# Gate interface resistance and the finger-width rule for $f_{\max}$

## Statement

Let a field-effect transistor be scaled at constant field by a factor $k>1$, with gate resistivity and finger count fixed, and let its finger width be multiplied by $s$. If the gate resistance is the lateral resistance of the fingers alone, the transit frequency $f_T$ rises as $k$ and the maximum oscillation frequency is $f_0/(s\sqrt{k})$, where $f_0$ is its value before scaling. Shrinking all dimensions alike, $s=1/k$, raises $f_{\max}$ by $\sqrt{k}$. Making $f_{\max}$ rise as $k$ requires $s=k^{-3/2}$, which is the **finger-width rule**.

The assumption examined here is that the gate current passes without resistance from the conducting layer of the gate to the electrode on the oxide. If it crosses an interface of fixed specific resistance $\rho_c$ (resistance times area), $f_T$ is unchanged, but

$$f_{\max}=\frac{f_0}{\sqrt{ks^2+\eta}},\qquad \eta=\frac{3\rho_c t_0}{\rho W_0^2}. \tag{1}$$

Here $\rho$ is the resistivity of the conducting layer, $t_0$ its unscaled thickness and $W_0$ the unscaled finger width; $f_0$ remains the unscaled value for $\rho_c=0$. Three consequences follow.

1. The first relative correction to $f_{\max}$ is $-k\eta/2$ for uniform shrinking and $-k^2\eta/2$ under the finger-width rule.
2. At any finger width, $f_{\max}$ stays below $f_0/\sqrt{\eta}$, a ceiling independent of $k$.
3. A gain of $k$ in $f_{\max}$ is attainable if and only if $\eta(k^2-1)<1$, and it requires

$$s_*=k^{-3/2}\sqrt{1-\eta\,(k^2-1)}. \tag{2}$$

## Premises

The transistor has $N$ identical fingers of gate length $L$ and width $W$, each contacted at one end. A conducting layer of thickness $t$ carries all the lateral gate current, and the interface beneath it has area $LW$ per finger. Define

$$r=\frac{\rho}{tL},\qquad r_c=\frac{\rho_c}{L}.$$

Source and drain are equipotentials without series resistance, the body is tied to the source, and the substrate is lossless. The channel is quasi-static. With time dependence $e^{j\omega t}$, the gate as port 1 and the drain as port 2, its common-source admittances per unit width are

$$y_{11}=j\omega c_{gg},\quad y_{12}=-j\omega c_{gd},\quad y_{21}=g_m-j\omega c_{gd},\quad y_{22}=g_{ds}+j\omega c_{dd}.$$

Here $g_m$ is the transconductance and $g_{ds}$ the output conductance, while $c_{gg}$, $c_{gd}$ and $c_{dd}$ are the total gate, gate–drain and total drain capacitances. The transit frequency is defined by extrapolating the low-frequency current gain to unity: $\omega_T=2\pi f_T=g_m/c_{gg}$. The frequency $f_{\max}$ is that at which Mason's unilateral gain $U$ equals one.

Constant-field scaling divides $L$, $t$, the other cross-sectional dimensions and all voltages by $k$, and multiplies the doping by $k$. With the mobility taken as fixed, sheet charge and carrier velocity are unchanged. The current per width is then unchanged and the charge per width falls as $1/k$. Differentiating with respect to the scaled voltages gives $g_m,g_{ds}\propto k$ and constant capacitances per width. Hence $f_T\propto k$, while $r\propto k^2$ and $r_c\propto k$.

## Proof

### Where the assumption enters

Let $z$ run along a finger from its contact. Let $V(z)$ be the potential of the conducting layer, $v(z)$ that of the electrode and $V_d$ that of the drain. The current per width entering the electrode is $i=y_{11}v+y_{12}V_d$, and current conservation in the layer gives $V''=ri$.

The assumption is the step $v=V$. Dropping it gives $V-v=r_c\,i$. The variable $u=V+(y_{12}/y_{11})V_d$ then equals $(r_c+1/y_{11})\,i$, so that

$$u''=\gamma^2u,\qquad \gamma^2=\frac{r}{r_c+1/y_{11}}.$$

No current leaves the far end, so $u'(W)=0$ and $u\propto\cosh\gamma(W-z)$. The current into the finger is $I=-u'(0)/r=(\gamma/r)\,u(0)\tanh\gamma W$.

Both terminal currents are linear in $v$, so they equal those of a uniform transistor whose gate is at the mean potential $\bar v$. The finger therefore acts as a series impedance $Z_f=[V(0)-\bar v]/I$. Using $I=W(y_{11}\bar v+y_{12}V_d)$,

$$Z_f=\frac{r}{\gamma}\coth\gamma W-\frac{1}{Wy_{11}}=\frac{rW}{3}+\frac{r_c}{W}-\frac{r\gamma^2W^3}{45}+\dots \tag{3}$$

The series converges for $|\gamma W|<\pi$. We keep its two frequency-independent terms, and check this truncation in the example below. For $N$ fingers in parallel,

$$R_g=\frac{1}{N}\left(\frac{rW}{3}+\frac{r_c}{W}\right). \tag{4}$$

Narrowing a finger lowers the first term and raises the second.

### From gate resistance to $f_{\max}$

In terms of the impedance matrix of the two-port,

$$U=\frac{|Z_{21}-Z_{12}|^2}{4\,(\mathrm{Re}\,Z_{11}\,\mathrm{Re}\,Z_{22}-\mathrm{Re}\,Z_{12}\,\mathrm{Re}\,Z_{21})}.$$

Let $Y=NWy$ and $\Delta=\det Y$. Without gate resistance the bracket in the denominator equals $\det(\mathrm{Re}\,Y)/|\Delta|^2$, which vanishes because $Y_{11}$ and $Y_{12}$ are imaginary. The gate resistance adds to $Z_{11}$, so the bracket becomes $R_g\,\mathrm{Re}\,Z_{22}=R_g\,\mathrm{Re}(Y_{11}\Delta^*)/|\Delta|^2$, with

$$\mathrm{Re}(Y_{11}\Delta^*)=(NW)^3\omega^2c_{gg}^2\,g,\qquad g=g_{ds}+\omega_Tc_{gd}.$$

The numerator is $(NWg_m)^2/|\Delta|^2$. Thus $U=\omega_T^2/(4\omega^2R_gNWg)$, and setting $U=1$ with (4) gives

$$f_{\max}=\frac{f_T}{2\sqrt{g\,(rW^2/3+r_c)}}. \tag{5}$$

The finger count cancels. A series gate impedance does not alter the short-circuit current gain, so $f_T$ is independent of $\rho_c$.

### Scaling and the first correction

In (5), $f_T$ and $g$ both scale as $k$. The term $rW^2/3$ scales as $k^2s^2$ and $r_c$ as $k$, and their unscaled ratio $3r_c/(rW^2)$ is $\eta$. The expression under the root is therefore proportional to $k^2(ks^2+\eta)$. Its factor $k^2$ cancels the rise of $f_T$, which proves (1). Setting $\eta=0$ gives the finger-width rule, and letting $s\to0$ gives the ceiling.

After scaling, the ratio of interface to lateral resistance is $\varepsilon=\eta/(ks^2)$. For $\varepsilon<1$,

$$f_{\max}=\frac{f_0}{s\sqrt{k}}\,(1+\varepsilon)^{-1/2}=\frac{f_0}{s\sqrt{k}}\left(1-\frac{\varepsilon}{2}+\dots\right).$$

Uniform shrinking has $\varepsilon=k\eta$ and the finger-width rule has $\varepsilon=k^2\eta$, which proves the first consequence. Since $(1+\varepsilon)^{-1/2}$ is convex, the first-order term overstates the loss.

The unscaled device with its interface has $f_{\max}=f_0/\sqrt{1+\eta}$. A gain of $k$ over this value requires $ks^2+\eta=(1+\eta)/k^2$. This yields (2), with a positive width if and only if $\eta(k^2-1)<1$. If instead $\rho_c$ is reduced as $k^{-2}$, then $\eta$ in (1) is replaced by $\eta/k^2$, and $s=k^{-3/2}$ again gives a gain of $k$.

## Size of the correction from 130 nm to 65 nm

Take a model silicon transistor shrunk by $k$ = 2 at fixed layout topology. All of the following parameters at 130 nm are assumed, and the results are those of the model.

- Layout: $N$ = 16, $W_0$ = 5 µm, $t_0$ = 40 nm.
- Gate: $\rho$ = 0.2 Ω µm, $\rho_c$ = 10 Ω µm².
- Channel: $g_m$ = 0.6 mS/µm, $g_{ds}$ = 0.06 mS/µm, $c_{gg}$ = 1.2 fF/µm, $c_{gd}$ = 0.4 fF/µm.

The lateral and interface terms of (4) are 4.01 Ω and 0.962 Ω, so $\eta$ = 0.24. The shrink raises $f_T$ from 79.6 GHz to 159 GHz. In the table, each loss is relative to the same layout with $\rho_c=0$.

| Quantity | 130 nm | 65 nm, $s=1/k$ | 65 nm, $s=k^{-3/2}$ |
|---|---|---|---|
| $W$ (µm) | 5 | 2.50 | 1.77 |
| $\varepsilon$ | 0.24 | 0.48 | 0.96 |
| $f_{\max}$ without interface (GHz) | 138 | 195 | 276 |
| $f_{\max}$ with interface (GHz) | 124 | 160 | 197 |
| First-order loss $\varepsilon/2$ (%) | 12.0 | 24.0 | 48.0 |
| Loss from (5) (%) | 10.2 | 17.8 | 28.6 |

With the interface, uniform shrinking gains a factor of 1.29 instead of $\sqrt2$, and the finger-width rule gains 1.59 instead of 2. Doubling $f_{\max}$ to 248 GHz requires, by (2), fingers of 0.935 µm rather than 1.77 µm. For these four layouts, the real part of the unexpanded impedance (3), evaluated at the respective $f_{\max}$, differs from the two terms kept by no more than about 1.4 %.

The ceiling of the model is 281 GHz at both gate lengths. Proportionality to $k$ can consequently be restored by finger width for $k$ below $\sqrt{1+1/\eta}$ = 2.27. For the present shrink, no finger width doubles $f_{\max}$ once $\rho_c$ reaches 13.9 Ω µm², whereas lowering $\rho_c$ to 2.50 Ω µm² in the scaled device makes the original rule double it.

Compared with the same layouts at $\rho_c=0$, both uniform shrinking and the finger-width rule lose a growing fraction of $f_{\max}$ as $k$ increases, as the plot of (1) for $f_0$ = 138 GHz and $\eta$ = 0.24 shows. With the interface, both curves stay below the ceiling of 281 GHz. The target line, $k$ times the unscaled value of 124 GHz, crosses that ceiling at $k$ = 2.27, beyond which no finger width can reach it.

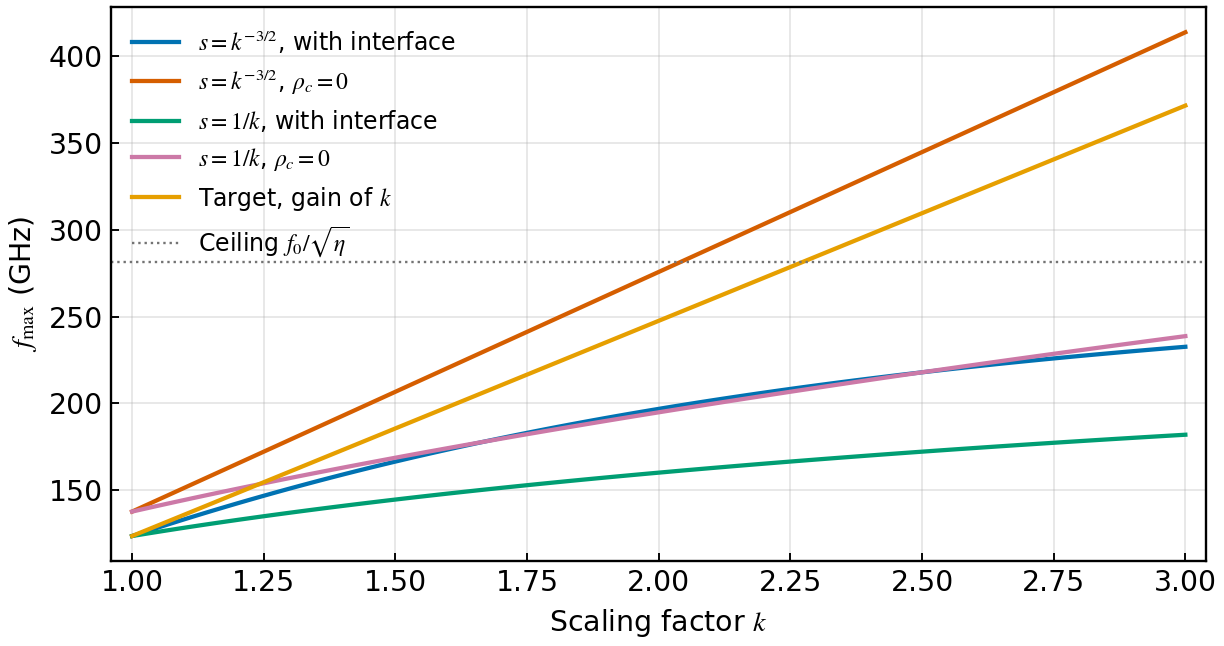

